LINE LENGTH AND NEGATIVE APPARENT ACTIVATION ENERGY IN RADICAL-CHAIN HYDROSILYLATION

Model and conventions

A line starts from one bare silicon radical (a dangling bond) on an H-terminated surface. Two states occur while the line is alive.

B: bare surface radical.
A: adduct, with the alkene bound to Si and the radical on carbon.

Steps, each with a constant rate per unit time:

B → A, alkene addition, rate a
A → B, loss of the alkene, rate d
A → B on the neighbouring site, abstraction of its H, rate h
B → dead, quenching, rate q

Premises:
- All four rates are positive.
- The alkene pressure is fixed and contained in a.
- A molecule counts as attached once its adduct has abstracted H. It then stays.
- Each new radical has a fresh H neighbour.
- Quenching acts on state B alone.
- Lines do not meet.

n is the number of attached molecules in a line, and N is its mean over all starting radicals, including those with n = 0.

PROBLEM 1. One more molecule

A line is in state B. Find the probability p that it attaches at least one more molecule before it is quenched.

Solution

From B, addition comes before quenching with probability a/(a + q). From A, abstraction comes before loss with probability h/(h + d). Loss has probability d/(h + d) and restores the starting situation, so p appears again:

p = [a/(a + q)] · [h/(h + d) + p d/(h + d)]

Multiply by (a + q)(h + d) and collect p:

p [(a + q)(h + d) − a d] = a h

The bracket equals a h + q(h + d). Hence

p = a h / [a h + q(h + d)]

Loss does not end the line. It costs an attempt and exposes the radical to quenching again.

PROBLEM 2. Distribution and mean

Find the distribution of n, its mean N, and the mean over lines that hold at least one molecule.

Solution

After each attachment the line is again in state B with the same rates. The trials are therefore independent, each with success probability p, and the first failure ends the line:

P(n) = (1 − p) pⁿ, n = 0, 1, 2, …

With Σ n pⁿ = p/(1 − p)²,

N = p/(1 − p)

From Problem 1, 1 − p = q(h + d)/[a h + q(h + d)], so

N = a h / [q(h + d)]

Define the growth factor

g = a h/(h + d), so that N = g/q

A starting radical stays without a molecule with probability 1 − p = 1/(1 + N). Leaving those radicals out divides the mean by p:

⟨n⟩ for n ≥ 1 = N/p = 1/(1 − p) = 1 + N

The two means differ by one molecule, so a stated line length needs its counting convention.

PROBLEM 3. What the growth factor measures

Find the mean times t_B and t_A that a line spends in its two states. Compare g with the mean number of molecules divided by the mean lifetime.

Solution

Each line is quenched once, and quenching has rate q in state B:

q t_B = 1, so t_B = 1/q

Each adduct formed also leaves state A, by abstraction or by loss:

a t_B = (h + d) t_A, so t_A = a/[q(h + d)]

The mean number of abstractions is h t_A = a h/[q(h + d)], which is N by a second route.

The mean lifetime is

τ = t_B + t_A = (1/q) [1 + a/(h + d)]

Define the clock rate v as

v = N/τ = a h/(a + h + d)

By contrast, g = N/t_B is the number of attachments per unit time spent bare. The two are related by v = g/[1 + a/(h + d)], and they merge for a ≪ h + d. The line length contains g for any a, because the adduct is not quenched while it waits.

PROBLEM 4. Apparent activation energy

Let every rate follow the Arrhenius law, rate i = A_i exp(−βE_i), with β = 1/(k_B T) and with A_i and E_i independent of temperature. Define the apparent activation energy of a positive quantity X as

E[X] = −d ln X/dβ

Find E[g], E[N], E[1 + N] and E[v], and the limit of E[g] for d ≫ h.

Solution

For a single rate, E[rate i] = E_i. For a sum, the energies are weighted by the rates:

E[h + d] = (h E_h + d E_d)/(h + d)

Since ln g = ln a + ln h − ln(h + d),

E[g] = E_a + E_h − (h E_h + d E_d)/(h + d)

With the loss fraction φ = d/(h + d), this becomes

E[g] = E_a − φ (E_d − E_h)

Division by q subtracts its energy:

E[N] = E[g] − E_q

For the mean over lines with n ≥ 1, d ln(1 + N) = [N/(1 + N)] d ln N, so

E[1 + N] = [N/(1 + N)] E[N]

The clock rate has a in its denominator too:

E[v] = E_a + E_h − (a E_a + h E_h + d E_d)/(a + h + d)

For d ≫ h, φ → 1 and

E[g] → E_a + E_h − E_d

This limit is negative when E_d > E_a + E_h, even with all three energies positive. The reason shows in g → (a/d) h. Heating speeds up abstraction by the energy E_h, but it lowers the ratio a/d by the larger energy E_d − E_a.

At finite d/h, φ < 1. For E_d > E_h, E[g] therefore lies above its limit.

PROBLEM 5. Temperature of the longest line

Let E_a > 0, let Δ = E_d − E_h > E_a, and let q be independent of temperature. Find the temperature T* at which N is largest.

Solution

With E_q = 0, E[N] = E[g] = E_a − φΔ. It vanishes at φ = E_a/Δ. Since d/h = φ/(1 − φ), this means

d/h = E_a/(Δ − E_a)

The Arrhenius laws give d/h = (A_d/A_h) exp[−Δ/(k_B T)]. Equate the two and solve:

T* = Δ / {k_B ln[(A_d/A_h)(Δ − E_a)/E_a]}

The logarithm must be positive. Because Δ > 0, φ rises with T. So E[N] is positive below T* and negative above it, and N has its maximum at T*.

If the logarithm is zero or negative, d/h stays below E_a/(Δ − E_a) at every finite temperature. N then rises with T throughout.

PROBLEM 6. Styrene on H-terminated Si(100) at 400 K

Styrene is taken to bind through its CH₂ end. The adduct is then Si–CH₂–CH•–C₆H₅, and abstraction turns it into Si–CH₂–CH₂–C₆H₅. The kinetic parameters are assumed, at fixed styrene pressure:

addition: A_a = 10⁴ s⁻¹, E_a = 0.10 eV
abstraction: A_h = 10¹² s⁻¹, E_h = 0.60 eV
loss: A_d = 10¹⁶ s⁻¹, E_d = 0.85 eV
quenching: q = 5 s⁻¹, independent of temperature
advance of the line per molecule: s = 0.4 nm

Find the mean line length and its apparent activation energy at 400 K. Then find the effect of heating to 440 K.

Solution

The Arrhenius laws and the formulas for φ, g and N give:

Quantity | 400 K | 440 K
a (s⁻¹) | 550 | 715
h (s⁻¹) | 2.76 × 10⁴ | 1.34 × 10⁵
d (s⁻¹) | 1.95 × 10⁵ | 1.84 × 10⁶
φ | 0.876 | 0.932
g (s⁻¹) | 68.0 | 48.7
N | 13.6 | 9.74
N s (nm) | 5.44 | 3.90
E[N] (eV) | −0.119 | −0.133

Length. At 400 K the mean over all starting radicals is 13.6 molecules, or 5.44 nm. Over lines with at least one molecule it is 1 + N = 14.6. A fraction 1/(1 + N) = 0.0685 of the starting radicals attaches none.

Clock rate. v = 67.8 s⁻¹, against g = 68.0 s⁻¹.

Activation energy. At 400 K, d/h = 7.08, and

E[N] = E_a − φ(E_d − E_h) = −0.119 eV

The limit d ≫ h would give E_a + E_h − E_d = −0.150 eV. The full value lies above it because abstraction still takes a fraction 1 − φ = 0.124 of the adducts. For the mean over lines with n ≥ 1, E[1 + N] = −0.111 eV.

Heating. Between 400 K and 440 K addition and abstraction both become faster, yet N falls from 13.6 to 9.74. The two lengths give

ln(N₂/N₁)/(β₁ − β₂) = −0.127 eV

where 1 and 2 denote the lower and the higher temperature. This two-point value lies between the local values of E[N] in the table.

Longest line. Problem 5 gives T* = 302 K. The setting at 400 K lies above T*, on the branch where heating shortens the lines.

Temperature T is varied in the plot of the mean number N of attached molecules, with the styrene pressure, the Arrhenius parameters and q = 5 s⁻¹ held fixed. N rises with heating up to T*, marked by the vertical line, and falls beyond it.

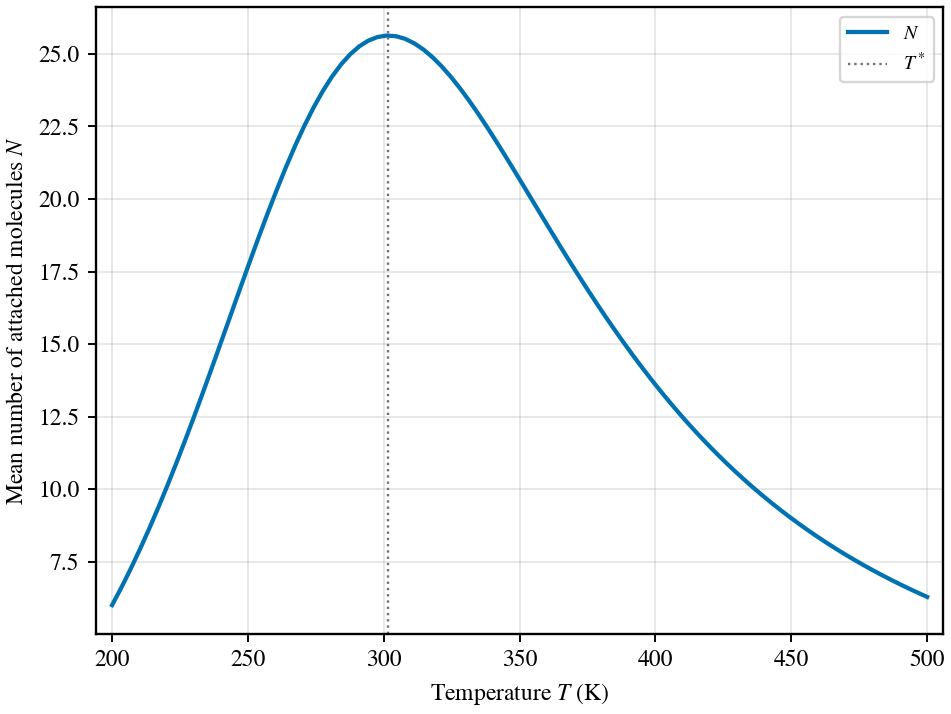

These numbers belong to the model with the assumed parameters. In it, a negative apparent activation energy arises from three elementary steps with positive activation energies, because adduct loss has E_d > E_a + E_h and takes most of the adducts.